# Limits and scaling of the quantum-point-contact filament

## The law

I model the filament as $N$ equal, independent, spin-degenerate channels with elastic transport at zero temperature. Energies are measured from the equilibrium Fermi level, $q>0$ is the elementary charge, and $G_0=2q^2/h$. Electrons of mass $m$ meet the barrier $P-m\omega^2x^2/2$, which I take as parabolic at all energies considered. Kemble's formula gives the transmission

$$T(E)=\sigma\big(a(E-P)\big),\qquad \sigma(y)=\frac1{1+e^{-y}},\qquad a=\frac{2\pi}{\hbar\omega}.$$

A voltage $V$ moves the reservoir Fermi levels to $bqV$ and $-(1-b)qV$, with $0\le b\le1$. I hold $a$, $P$ and $b$ independent of $V$ and count $I$ positive for $V>0$. Since $\sigma$ is the derivative of $\ln(1+e^y)=y+\ln(1+e^{-y})$, Landauer's formula integrates to

$$I=\frac{2qN}{h}\int_{-(1-b)qV}^{bqV}T\,dE=\frac{2qN}{h}\left\{qV+\frac1a\ln\frac{1+e^{a(P-bqV)}}{1+e^{a(P+(1-b)qV)}}\right\}.\tag{1}$$

## Dimensional analysis

The six quantities $I,V,q,h,a,P$ involve energy, time and charge, leaving three groups besides $b$ and $N$. I absorb the prefactor $N$ into the current scale:

$$u=aqV,\qquad p=aP,\qquad j=\frac I{I_*},\qquad I_*=\frac{2qN}{ha}.$$

Equation (1) becomes

$$j(u,p,b)=\ln\left(1+e^{bu-p}\right)-\ln\left(1+e^{-(1-b)u-p}\right).\tag{2}$$

Substitution gives two symmetries,

$$j(-u,p,b)=-j(u,p,1-b),\qquad j(u,-p,b)=u-j(u,p,1-b),$$

so I take $u>0$ and $p>0$ unless stated otherwise. The barrier width $t$ at the Fermi level obeys $P=m\omega^2t^2/8$, hence

$$p=\frac\pi2\kappa t,\qquad \kappa=\frac{\sqrt{2mP}}{\hbar}.$$

## Bias

**Small $u$.** I expand the integrand about $E=0$, using $\sigma'=\sigma(1-\sigma)$ and $T_0=\sigma(-p)$:

$$j=T_0u\left[1+\left(b-\tfrac12\right)(1-T_0)u+\tfrac16(1-3b+3b^2)(1-T_0)(1-2T_0)u^2+O(u^3)\right].\tag{3}$$

The zero-bias resistance is $R_0=(1+e^p)/(NG_0)$. The two correction coefficients are at most $1/2$ and $1/6$ in magnitude, so I place the first crossover at $u=1$, or $V_1=1/(qa)$. For $b=1/2$ the first correction vanishes, leaving $(1-T_0)(1-2T_0)u^2/24$.

**Large $u$.** For $bu>p$ I extract $bu-p$ from the first logarithm in (2) and expand both logarithms:

$$j=bu-p+e^{p-bu}-e^{-p-(1-b)u}+\dots\tag{4}$$

For $0<b<1$ the current approaches $NG_0(bV-P/q)$. The slope carries the factor $b$ because energies below zero contribute at most $\ln(1+e^{-p})$ to $j$. The intercept defines the second crossover, $V_2=P/(bq)$, where the upper Fermi level reaches the barrier top and $j=\ln2-\ln(1+e^{-p/b})$.

## Barrier height

**Large $p$.** For $bu<p$ I expand (2) in $e^{-p}$:

$$j=2e^{-p}e^{(b-1/2)u}\sinh\frac u2\left[1-\tfrac12\left(e^{bu-p}+e^{-(1-b)u-p}\right)+\dots\right].\tag{5}$$

When $u\gg1$ and $e^{bu-p}\ll1$, this reduces to $j\approx e^{bu-p}$. The exponential regime thus lies between the crossovers, whose ratio is $V_2/V_1=p/b$.

**Large negative $p$.** At fixed $u$, the second symmetry turns (5) into

$$j=u-e^{p}\left(e^{(1-b)u}-e^{-bu}\right)+\dots,$$

so $I\to NG_0V$.

## Barrier curvature

**Small $a$.** At fixed $P$ and $V$, with $p,u\ll1$, the expansion $\sigma(y)=\tfrac12+\tfrac y4+O(y^3)$ gives

$$I=\tfrac12NG_0V\left[1+\tfrac a2\left(\left(b-\tfrac12\right)qV-P\right)+O(a^3)\right].$$

**Large $a$.** I rewrite (2) as

$$j=\max(0,bu-p)+\ln\left(1+e^{-|bu-p|}\right)-\ln\left(1+e^{-p-(1-b)u}\right).$$

Both logarithms are bounded and $I_*\propto1/a$, so $I\to NG_0\max(0,bV-P/q)$. For $b>0$ the first logarithm rounds the threshold over a width $1/(qab)=V_2/p$. That width equals $V_2$ at $p=1$, which I take as the crossover between the two curvature regimes.

## Voltage split

Differentiating (2) gives

$$\frac{\partial j}{\partial b}=u\left[\sigma(bu-p)-\sigma\big(-(1-b)u-p\big)\right]>0.$$

At fixed $u$, the two ends of the range are therefore

$$j=\ln\frac{1+e^{-p}}{1+e^{-p-u}}+bu\left[T_0-\sigma(-u-p)\right]+O(b^2),$$

$$j=\ln\frac{1+e^{u-p}}{1+e^{-p}}-(1-b)u\left[\sigma(u-p)-T_0\right]+O\big((1-b)^2\big).$$

At $b=0$ the current saturates at $I_*\ln(1+e^{-p})$; at $b=1$ its slope tends to $NG_0$. For $0<b<1$, the first symmetry makes the rectification ratio

$$r=\frac{I(V)}{|I(-V)|}=\frac{j(u,p,b)}{j(u,p,1-b)}.$$

By (5), $r\to e^{(2b-1)u}$ as $p\to\infty$. By (4), $r\to b/(1-b)$ as $u\to\infty$.

## Numbers for a high-resistance HfO₂ filament

I take $P=$ 0.5 eV as given and assume $m=$ 0.4 electron masses, $t=$ 1.5 nm, $N=$ 1 and $b=$ 0.5. The following results belong to this model.

I find $a=$ 10.8 eV⁻¹, $p=$ 5.40, $T_0=$ 0.00450, $R_0=$ 2.87 × 10⁶ Ω and $I_*=$ 7.18 × 10⁻⁶ A. At fixed $P$ and $m$, each additional $2\ln10/(\pi\kappa)=$ 0.640 nm of width multiplies $e^p$ by ten.

The crossovers are $V_1=$ 0.0926 V and $V_2=$ 1 V, with $I(V_2)=$ 4.97 × 10⁻⁶ A. The current exceeds $V/R_0$ by one tenth at 0.142 V according to (2), against 0.144 V from (3).

For one voltage in each regime, I divide the expansion by the full current:

| $V$ (V) | $I$ (A) | Expansion | Leading form / $I$ | With corrections shown / $I$ |
|---|---|---|---|---|
| 0.05 | 1.77 × 10⁻⁸ | ohmic, (3) | 0.98812 | 0.99996 |
| 0.5 | 4.65 × 10⁻⁷ | tunnelling, (5) | 1.03342 | 0.99851 |
| 1.5 | 1.98 × 10⁻⁵ | above the barrier, (4) | 0.97645 | 1.00078 |

In each row the corrections reduce the error.

The plot below compares the full current (2) with $V/R_0$, the leading form of (5), and (4) with its two corrections, for $p=$ 5.40, $b=$ 0.5 and $N=$ 1. The current is ohmic below $V_1$ and follows the tunnelling form between the crossovers, until that form overshoots as $V$ nears $V_2$. Expansion (4) fails below $V_2$ but joins the full current above it.

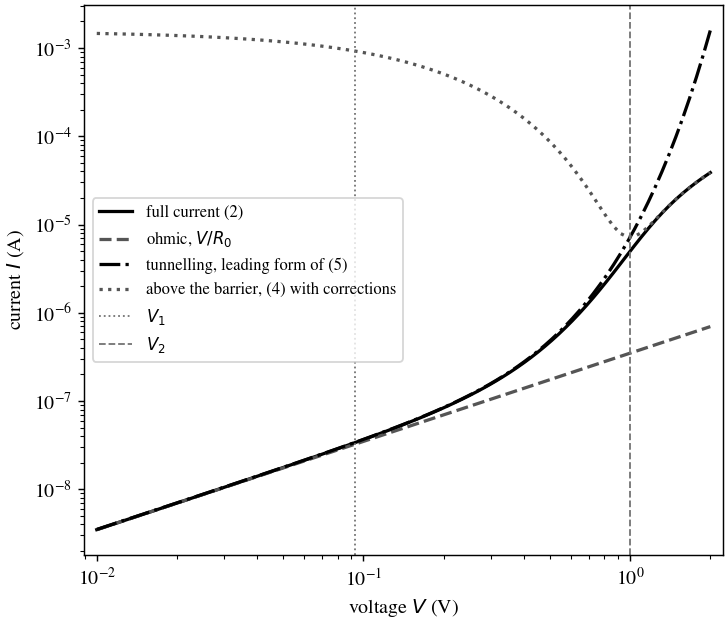

With an assumed asymmetric split $b=$ 0.8, the second crossover moves to 0.625 V, while $R_0$ and $V_1$ are unchanged. At 0.3 V the rectification ratio is then 6.80, against 6.98 from the large-$p$ limit. It exceeds its high-bias limit of 4 and tends to one at zero bias, so $r$ passes through a maximum at finite voltage.